The rational Calogero model: commuting integrals and spectrum

1. Premises

N ≥ 2 identical spinless bosons of mass m move on a line with the Hamiltonian

H = Σᵢ (pᵢ²/2m + mω²xᵢ²/2) + (ħ²/m) Σ(i<j) λ(λ − 1)/(xᵢ − xⱼ)²,

where ω > 0 and λ > 0. Measure lengths in √(ħ/mω) and energies in ħω, and write xᵢⱼ = xᵢ − xⱼ and ∂ᵢ = ∂/∂xᵢ. Then

H = ½ Σᵢ (−∂ᵢ² + xᵢ²) + Σ(i<j) λ(λ − 1)/xᵢⱼ².  (1)

Predict: which power |xᵢⱼ|^α in the wave function cancels the singular term when two particles meet?

The pair's kinetic energy gives −α(α − 1)|xᵢⱼ|^(α−2), so α = λ or α = 1 − λ. We choose α = λ as a further premise, and let H act on the functions ψ = ψ₀f, where f is a symmetric polynomial and

ψ₀ = Π(i<j) |xᵢⱼ|^λ · exp(−½ Σᵢ xᵢ²).  (2)

2. Removing the singular potential

Put W = ln ψ₀, so that ∂ᵢW = −xᵢ + λ Σ(j≠i) 1/xᵢⱼ and ∂ᵢ²ψ₀ = [∂ᵢ²W + (∂ᵢW)²]ψ₀. Using xᵢ/xᵢⱼ + xⱼ/xⱼᵢ = 1 for each pair, we find

Σᵢ ∂ᵢ²W = −N − 2λ Σ(i<j) 1/xᵢⱼ²,

Σᵢ (∂ᵢW)² = Σᵢ xᵢ² − λN(N − 1) + 2λ² Σ(i<j) 1/xᵢⱼ² + three-body terms.

Predict: do the three-body terms survive?

For the triple 1, 2, 3 they equal 2λ² times

1/(x₁₂x₁₃) + 1/(x₂₁x₂₃) + 1/(x₃₁x₃₂) = (x₂₃ − x₁₃ + x₁₂)/(x₁₂x₁₃x₂₃) = 0,

and likewise for every triple. The remaining position-dependent terms cancel the potential in (1), leaving

Hψ₀ = E₀ψ₀,  E₀ = N/2 + λN(N − 1)/2.  (3)

The product rule now gives H(ψ₀f) = ψ₀(E₀ + L)f, with

L = Σᵢ (xᵢ∂ᵢ − ½∂ᵢ²) − λ Σ(i<j) (1/xᵢⱼ)(∂ᵢ − ∂ⱼ).  (4)

3. Dunkl operators

Let Kᵢⱼ exchange xᵢ and xⱼ. On all polynomials, symmetric or not, define the Dunkl operators

Dᵢ = ∂ᵢ + λ Σ(j≠i) (1/xᵢⱼ)(1 − Kᵢⱼ).

Since f − Kᵢⱼf vanishes at xᵢ = xⱼ, it is divisible by xᵢⱼ. Hence Dᵢ maps polynomials to polynomials and lowers the degree. Exchanges relabel these operators: KᵢⱼDᵢ = DⱼKᵢⱼ, while Kᵢⱼ commutes with Dᵣ for r ≠ i, j.

Define Sᵢⱼ = [Dᵢ, xⱼ]. For i ≠ j we have [1 − Kᵢⱼ, xᵢ] = xᵢⱼKᵢⱼ and [1 − Kᵢⱼ, xⱼ] = −xᵢⱼKᵢⱼ, so

Sᵢᵢ = 1 + λ Σ(r≠i) Kᵢᵣ,  Sᵢⱼ = Sⱼᵢ = −λKᵢⱼ.  (5)

Predict: what is C = [Dᵢ, Dⱼ] for i ≠ j? Try commuting it with a coordinate.

The Jacobi identity gives [C, xᵣ] = [Dᵢ, Sⱼᵣ] − [Dⱼ, Sᵢᵣ]. For r ≠ i, j both terms vanish. For r = i the result is −λ[Dᵢ + Dⱼ, Kᵢⱼ] = 0, and r = j follows by relabelling. Thus C commutes with multiplication by any polynomial f. It also annihilates the constant 1, so Cf = f·C1 = 0. The Dunkl operators commute.

4. Factorising the Hamiltonian

The scalar product of wave functions becomes ⟨g, f⟩ = ∫ ψ₀² g* f dx₁…dx_N. For λ > 0 the weight ψ₀² vanishes at coincidences and ψ₀²/xᵢⱼ is integrable, so integration by parts gives

∂ᵢ† = −∂ᵢ + 2xᵢ − 2λ Σ(j≠i) 1/xᵢⱼ.

Exchanging two integration variables preserves the weight and reverses xᵢⱼ. The adjoint of (1/xᵢⱼ)(1 − Kᵢⱼ) is therefore (1/xᵢⱼ)(1 + Kᵢⱼ). Adding the pieces gives Dᵢ† = 2xᵢ − Dᵢ. Define

bᵢ = ½Dᵢ† = xᵢ − ½Dᵢ,  hᵢ = bᵢDᵢ.

Each hᵢ = ½Dᵢ†Dᵢ is Hermitian and non-negative. Section 3 yields

[Dᵢ, bⱼ] = Sᵢⱼ,  [bᵢ, bⱼ] = ½(Sⱼᵢ − Sᵢⱼ) = 0.  (6)

Predict: what does Σᵢ hᵢ do to a symmetric polynomial?

For symmetric f we have Dᵢf = ∂ᵢf and Kᵢⱼ∂ᵢf = ∂ⱼf, so

Dᵢ²f = ∂ᵢ²f + λ Σ(j≠i) (∂ᵢf − ∂ⱼf)/xᵢⱼ.

Summing over i counts each pair twice, and comparison with (4) gives Σᵢ hᵢf = Lf. Hence L is non-negative and ψ₀ is a ground state.

5. N commuting integrals

Define Iₖ = Σᵢ hᵢᵏ. These Hermitian operators commute with all exchanges, so they preserve symmetric polynomials, on which I₁ = L.

Fix i ≠ j and write K = Kᵢⱼ. From (5) and (6),

[hᵢ, hⱼ] = bᵢSᵢⱼDⱼ − bⱼSᵢⱼDᵢ = −λ(hᵢ − hⱼ)K.

Predict: can the sums Iₖ commute although the hᵢ do not?

Expand the commutator of a power and use Khᵢ = hⱼK. The sum telescopes:

[hᵢᵏ, hⱼ] = −λ Σ(a=0…k−1) hᵢᵃ(hᵢ − hⱼ)hⱼᵏ⁻¹⁻ᵃK = −λ(hᵢᵏ − hⱼᵏ)K = −λ(Khⱼᵏ − hⱼᵏK).

For a second power l, set Tₐ = hⱼᵃKhⱼᵏ⁺ˡ⁻¹⁻ᵃ and Uₙ = T₀ + … + Tₙ₋₁. Expanding again gives

[hᵢᵏ, hⱼˡ] = −λ Σ(a=0…l−1) (Tₐ − Tₐ₊ₖ) = −λ(Uₖ + Uₗ − Uₖ₊ₗ).

The right side is symmetric in k and l, and terms with i = j commute. Summing over i and j therefore gives [Iₖ, Iₗ] = [Iₗ, Iₖ]. A commutator is antisymmetric, so

[Iₖ, Iₗ] = 0.  (7)

To check independence, move all exchanges in Iₖ to the right, where they act as 1 on symmetric functions. What remains is a differential operator with highest-order part (−½)ᵏ Σᵢ ∂ᵢ²ᵏ. The first N power sums of N variables are algebraically independent, so I₁, …, I_N obey no polynomial relation.

The operators ψ₀Iₖψ₀⁻¹, k = 1, …, N, are thus N independent commuting integrals, the first being H − E₀. This is what we mean by quantum integrability.

6. The spectrum

Predict: by how much does Bₖ = Σᵢ bᵢᵏ raise the energy?

Let P = Σ(i<j) Kᵢⱼ. Equations (5) and (6) give

[I₁, bⱼ] = Σᵢ bᵢSᵢⱼ = bⱼ + λ Σ(i≠j) (bⱼ − bᵢ)Kᵢⱼ = bⱼ − λ[P, bⱼ].

Hence [I₁ + λP, bⱼᵏ] = k bⱼᵏ. The symmetric sum Bₖ commutes with P, so [I₁, Bₖ] = kBₖ: the energy rises by k, whatever λ is. Since L annihilates 1, the symmetric polynomials

f = B₁^n₁ B₂^n₂ … B_N^n_N · 1,  nₖ = 0, 1, 2, …,

are eigenfunctions of L with eigenvalues Σₖ k nₖ.

Predict: could any state be missing?

Because bᵢ is xᵢ plus an operator that lowers the degree, the leading part of f is s₁^n₁ … s_N^n_N, where sₖ = Σᵢ xᵢᵏ. By the fundamental theorem on symmetric polynomials these products form a basis of the symmetric polynomials. By induction on the degree, so do the f.

Polynomials are dense among the functions square-integrable with a weight of Gaussian decay, and symmetrising preserves this density within the symmetric functions. The eigenfunctions ψ₀f are therefore complete and fix a self-adjoint H. Restoring units, its whole spectrum under the premises of section 1 is

E = ħω [N/2 + λN(N − 1)/2 + Σ(k=1…N) k nₖ],  (8)

with one state for each list (n₁, …, n_N).

Predict: which free system has the same excitations?

Put N free bosons in oscillator levels ν₁ ≥ … ≥ ν_N ≥ 0. Set nₖ = νₖ − νₖ₊₁ for k < N and n_N = ν_N. This correspondence is one-to-one, and Σₖ k nₖ = Σₖ νₖ. So (8) is the free-boson spectrum, degeneracies included, shifted rigidly by ħωλN(N − 1)/2.

7. Ground states as random-matrix densities

Take an N × N Hermitian matrix M with real, complex or quaternion entries, so that each off-diagonal entry has β = 1, 2 or 4 real components. Give it a probability density proportional to exp(−tr M²), where

tr M² = Σᵢ Mᵢᵢ² + 2 Σ(i<j) |Mᵢⱼ|² = Σᵢ xᵢ²

and the xᵢ are its N real eigenvalues. By Weyl's integration formula, integrating out the eigenvectors leaves a Jacobian proportional to Π(i<j) |xᵢⱼ|^β.

Predict: for which λ is ψ₀² the joint eigenvalue density?

Squaring (2) gives λ = β/2, that is λ = 1/2, 1 and 2. The level density ρ(x), the mean number of eigenvalues per unit x, then equals the ground-state particle density.

The mean of Σᵢ xᵢ² can now be found in two ways. By (5), B₂·1 = Σᵢ xᵢ² − E₀. This excited state is orthogonal to 1, so

⟨Σᵢ xᵢ²⟩ = E₀.  (9)

On the matrix side, tr M² consists of N + βN(N − 1)/2 Gaussian quadratic terms, each of mean ½. Their total is again E₀.

8. Numerical illustration

Take N = 2. Then

ρ(x) = (2/Z) ∫ |x − y|^(2λ) exp(−x² − y²) dy,

where Z is the integral of ψ₀² over both coordinates. Rotating to (x ± y)/√2 gives Z = 2^λ √π Γ(λ + ½). Substitute y = x + u, drop the part odd in u, and integrate the series of the hyperbolic cosine term by term:

ρ(x) = (2/Z) exp(−2x²) ∫ |u|^(2λ) exp(−u²) cosh(2xu) du
   = (2^(1−λ)/√π) exp(−2x²) ₁F₁(λ + ½; ½; x²).  (10)

Here ₁F₁ is Kummer's confluent hypergeometric function. By (9), the root-mean-square position is σ = √(E₀/2).

Predict: does the central density rise or fall as λ grows?

In the units of section 1, equations (3), (9) and (10) give:

Real matrices, λ = 1/2: E₀ = 1.5, σ = 0.866, ρ(0) = 0.798, ρ(1) = 0.546.

Complex matrices, λ = 1: E₀ = 2.0, σ = 1.000, ρ(0) = 0.564, ρ(1) = 0.623.

Quaternion matrices, λ = 2: E₀ = 3.0, σ = 1.225, ρ(0) = 0.282, ρ(1) = 0.657.

The central density falls and the distribution widens. Expanding (10) gives ρ(x) = ρ(0)[1 + (2λ − 1)x² + O(x⁴)], so the centre has zero curvature for real matrices and is a local minimum for complex and quaternion matrices. By (8), all three ground states carry the same ladder of excitation energies, ħω(n₁ + 2n₂).

Position x runs across the trap in the plot, which shows the ground-state density (10) of N = 2 particles for λ = 0.5, 1 and 2. The flat top for real matrices splits into two peaks for complex matrices, and for quaternion matrices the peaks lie further apart, with a deeper minimum between them. The central density falls from 0.798 to 0.282, while the area under each curve remains N.

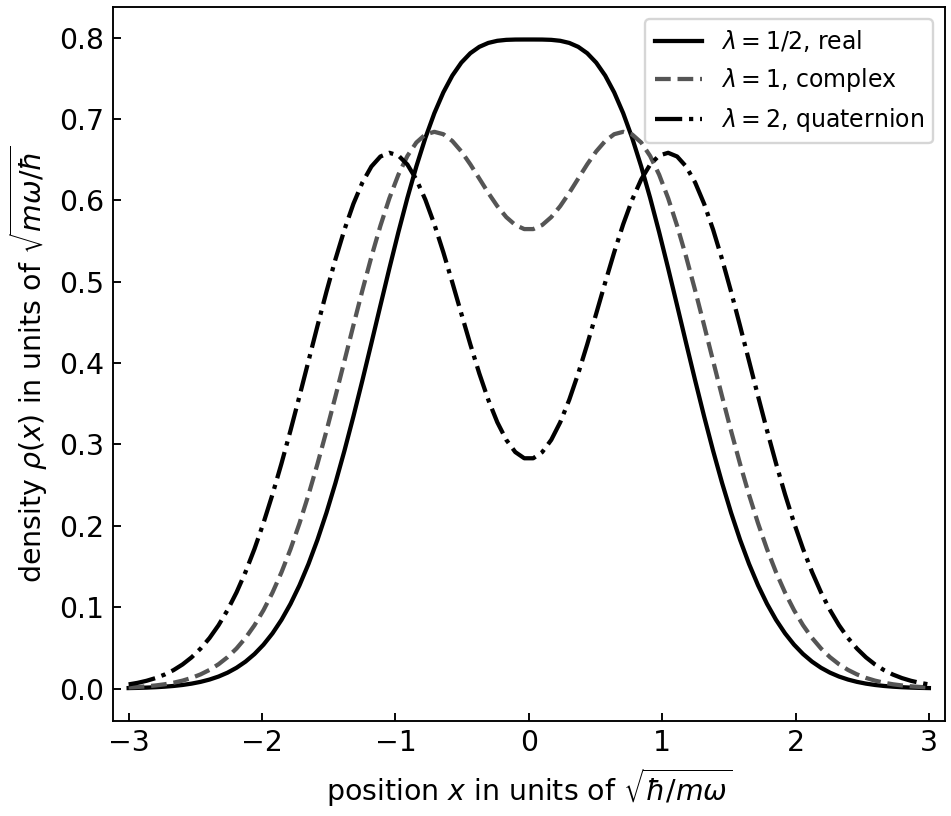

